Damping limit of plain Schrödinger–Poisson iteration

STATEMENT

A slab occupies 0 ≤ x ≤ L. Its electrostatic potential φ is fixed at both ends, its permittivity ε is constant, and its electron density responds locally and linearly to φ with a constant screening length λ. Density and potential are updated in turn, and a fraction ω of each potential change is accepted. Define

s = (L/(πλ))².

The iteration converges from every starting potential that has the prescribed end values and a finite ∫φ′² dx if and only if

0 < ω < ω_max = 2/(1 + s).   (1)

The undamped iteration, ω = 1, converges from every such start if and only if L < πλ. It therefore fails once L ≥ πλ.

MODEL AND CONVENTIONS

The elementary charge q is positive, n is the electron density and N the density of ionised donors. A prime denotes d/dx. Poisson's equation reads

φ″ = (q/ε)(n − N).   (2)

Let φ* and n* be the self-consistent potential and density. The Schrödinger step, which turns a potential into a density, is represented by the map

n[φ] = n* + (ε/(qλ²))(φ − φ*).   (3)

The sign is that of electrons: a higher φ lowers their potential energy −qφ and raises their density.

One cycle has three parts.

1. Compute n[φ_k] from the current potential φ_k.
2. Solve (2) with this density and the prescribed end values. Call the solution ψ_k.
3. Set φ_{k+1} = (1 − ω)φ_k + ωψ_k.

Let e_k = φ_k − φ* be the error. Subtracting (2) for the self-consistent pair from (2) for ψ_k, and inserting (3), gives

(ψ_k − φ*)″ = e_k/λ², with ψ_k − φ* = 0 at x = 0 and x = L.   (4)

For a given function u, let Ku denote the solution w of −w″ = u/λ² with w(0) = w(L) = 0. Then ψ_k − φ* = −Ke_k, and the third part of the cycle becomes

e_{k+1} = (1 − ω)e_k − ωKe_k = e_k − ωAe_k, where Ae = e + Ke.   (5)

Both derivations start from (5). Convergence means that e_k tends to zero.

FIRST DERIVATION: SINE MODES

Expand the error in the functions sin(mπx/L), m = 1, 2, 3, …, which are complete for square-integrable functions on the slab:

e_k(x) = Σ c_m(k) sin(mπx/L), c_m(k) = (2/L) ∫ e_k sin(mπx/L) dx.

All integrals run from 0 to L. Let w = Ke_k and let b_m be its sine coefficients. Multiply −w″ = e_k/λ² by sin(mπx/L) and integrate by parts twice. The boundary terms vanish because w and the sine are both zero at the ends. The result is

(mπ/L)² b_m = c_m(k)/λ², so b_m = (s/m²) c_m(k).

Equation (5) then separates into independent scalar recursions:

c_m(k+1) = μ_m c_m(k), μ_m = 1 − ω(1 + s/m²).   (6)

Necessity. Start from an error a sin(πx/L) with a ≠ 0. It is multiplied by μ_1 = 1 − ω(1 + s) in each cycle, so it decays only if |μ_1| < 1. This condition is −1 < 1 − ω(1 + s) < 1, which is (1).

Sufficiency. Let (1) hold. For every m the number 1 + s/m² lies between 1 and 1 + s, so μ_m lies between 1 − ω(1 + s) and 1 − ω. Hence

|μ_m| ≤ r, r = max(|1 − ω|, |1 − ω(1 + s)|).

The second entry is below 1 by (1). The first is below 1 because 0 < ω < 2/(1 + s) < 2. Parseval's theorem gives

∫ e_k² dx = (L/2) Σ μ_m^(2k) c_m(0)² ≤ r^(2k) ∫ e_0² dx,

and the right side tends to zero. This proves (1) in the mean-square sense.

Undamped case. For ω = 1 the multipliers are μ_m = −s/m². The first has magnitude s, which is below 1 exactly when L < πλ. At L = πλ the first mode changes sign in every cycle and keeps its amplitude. For L > πλ it grows.

Best damping. As ω rises from zero, |1 − ω| falls until ω = 1, while |1 − ω(1 + s)| rises once ω exceeds 1/(1 + s). The larger of the two is smallest where 1 − ω = ω(1 + s) − 1, so

ω_opt = 2/(2 + s), r_opt = s/(2 + s).   (7)

SECOND DERIVATION: DESCENT OF AN ENERGY

This route uses no expansion. For functions that vanish at both ends and have square-integrable derivatives, define

⟨u, v⟩ = ∫ u′v′ dx, ‖u‖² = ⟨u, u⟩.

Integration by parts and the definition of K give

⟨Ku, v⟩ = −∫ (Ku)″ v dx = (1/λ²) ∫ uv dx.   (8)

So K and A are symmetric in this product, and

⟨Au, u⟩ = ∫ (u′² + u²/λ²) dx ≥ ‖u‖².   (9)

Step 1: a sharp inequality. Put κ = π/L and expand the square in

∫ (u′ − κ cot(κx) u)² dx ≥ 0.

The cross term is −κ ∫ cot(κx)(u²)′ dx. Integrated by parts it equals −κ² ∫ u²/sin²(κx) dx. Its boundary part vanishes: near x = 0 the Cauchy–Schwarz inequality gives u(x)² ≤ x ∫₀ˣ u′² dt, so u² cot(κx) tends to zero there, and the same holds at x = L. Since 1/sin² − cot² = 1, what remains is

∫ u′² dx − κ² ∫ u² dx ≥ 0.   (10)

Equality requires u′ = κ cot(κx) u, that is, u = a sin(πx/L). Inserting (10) in (9) gives

‖u‖² ≤ ⟨Au, u⟩ ≤ (1 + s)‖u‖².   (11)

Step 2: energy change in one cycle. Define F[e] = ½⟨Ae, e⟩ and d = Ae_k. By (5), e_{k+1} = e_k − ωd. The symmetry of A gives

F[e_{k+1}] − F[e_k] = −ω‖d‖² + ½ω²⟨Ad, d⟩.   (12)

For ω > 0 the upper bound in (11), applied to d, yields

F[e_{k+1}] − F[e_k] ≤ −ω‖d‖² [1 − ½ω(1 + s)].   (13)

The bracket is positive when ω < 2/(1 + s).

Step 3: a fixed fraction is lost. The Cauchy–Schwarz inequality and the lower bound in (11) give

⟨Ae, e⟩² ≤ ‖Ae‖² ‖e‖² ≤ ‖Ae‖² ⟨Ae, e⟩.

Hence ‖d‖² ≥ ⟨Ae_k, e_k⟩ = 2F[e_k]. Under condition (1), inequality (13) becomes

F[e_{k+1}] ≤ g F[e_k], g = 1 − ω[2 − ω(1 + s)] = (1 − ω)² + sω².   (14)

The first form shows g < 1 and the second shows g ≥ 0, so F[e_k] tends to zero. Because e_k(x)² ≤ L‖e_k‖² ≤ 2L F[e_k], the error tends to zero uniformly in x. This proves sufficiency.

Step 4: the limit cannot be raised. The quadratic form

Q(u, v) = (1 + s)⟨u, v⟩ − ⟨Au, v⟩

is symmetric, and Q(u, u) ≥ 0 by (11). Let u be a nonzero function that gives equality in (10), so that Q(u, u) = 0. The Cauchy–Schwarz inequality for Q states Q(u, v)² ≤ Q(u, u)Q(v, v) = 0 for every v. Therefore Au = (1 + s)u. Started from e_0 = u, equation (5) gives

F[e_{k+1}] = [1 − ω(1 + s)]² F[e_k].

For ω ≤ 0 or ω ≥ 2/(1 + s) the factor is at least 1, and the energy does not tend to zero. This proves necessity. Setting ω = 1 in (1) gives s < 1, that is, L < πλ.

WHAT EACH ROUTE ASSUMES

Both routes assume fixed end potentials, constant ε, the local linear map (3) and exact solution of Poisson's equation in each cycle. They share (5) and differ in what follows it.

The first route assumes constant λ, so that each sine mode evolves separately. It needs completeness of the sines and a square-integrable starting error. It gives the multiplier of each mode and the best damping (7), with convergence in the mean-square sense.

The second route assumes a starting error that vanishes at the ends and has a square-integrable derivative. It needs integration by parts and the Cauchy–Schwarz inequality. It gives uniform convergence and the bound (14). Its sufficiency part also covers a position-dependent λ(x) ≥ λ_0 > 0. In that case 1/λ² moves inside the integral in (8), A stays symmetric, and (11) holds with s replaced by (L/(πλ_0))². Damping below 2/[1 + (L/(πλ_0))²] then suffices. The necessity part uses constant λ, because equality in (11) requires it.

EFFECT OF A UNIFORM GRID

Let the grid spacing be h = L/M with M ≥ 2 intervals, and replace u″ by the three-point second difference. On the vectors sin(mπj/M), where j numbers the grid points, the negative second difference has the eigenvalues (4/h²) sin²(mπ/(2M)), m = 1, …, M − 1. The smallest belongs to m = 1. The argument of the first derivation then gives

ω_max,h = 2/[1 + h²/(4λ² sin²(π/(2M)))].   (15)

Since sin z < z for z > 0, this limit lies below (1). It tends to (1) as M grows at fixed L.

APPLICATION TO A MODEL InGaAs QUANTUM-WELL CHANNEL

Take a model channel with uniform donor density N = 10¹⁸ cm⁻³, an assumed effective mass of 0.04 electron masses and an assumed relative permittivity of 14. Both ends are held at φ = 0, and the electrons neutralise the donors everywhere, so φ* = 0 and n* = N. The density response is taken from a degenerate electron gas at zero temperature with one parabolic valley and two spin states. With m* the effective mass, its local density is

n = [2m*(E_F + qφ)]^(3/2)/(3π²ħ³), E_F = ħ²(3π²N)^(2/3)/(2m*).

Its derivative at φ = 0 is 3qN/(2E_F). Comparison with (3) gives

λ² = 2εE_F/(3q²N).   (16)

For this model E_F = 91.2 meV, λ = 6.86 nm and πλ = 21.5 nm. Equations (1), (6) and (7) give the following values for three slab widths.

L (nm) | s | ω_max | μ_1 at ω = 1 | ω_opt | r_opt
15 | 0.485 | 1.35 | −0.485 | 0.805 | 0.195
30 | 1.94 | 0.680 | −1.94 | 0.508 | 0.492
60 | 7.76 | 0.228 | −7.76 | 0.205 | 0.795

The narrowest slab is thinner than πλ, and its undamped iteration converges. The other two are thicker than πλ and require damping.

The slab width L is varied in the plot of ω_max and ω_opt, with the donor density held at 10¹⁸ cm⁻³, the effective mass at 0.04 electron masses and the relative permittivity at 14. The limit ω_max falls as the slab widens and crosses ω = 1 at L = πλ, where the undamped iteration ceases to converge. The best damping ω_opt lies below the limit for every width, and the gap between them narrows in wide slabs.

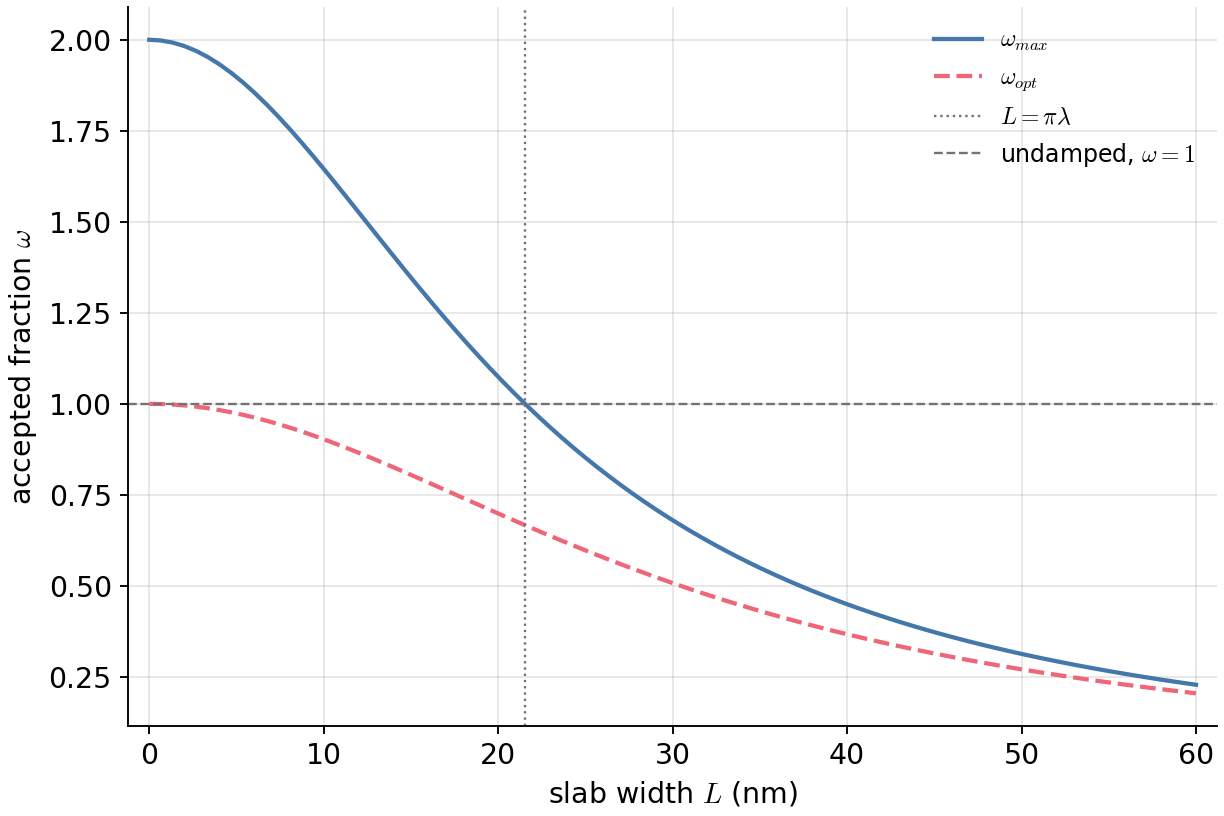

For the slab of 30 nm on a grid of 80 intervals, (15) gives a limit of 0.68036, against 0.68042 from (1).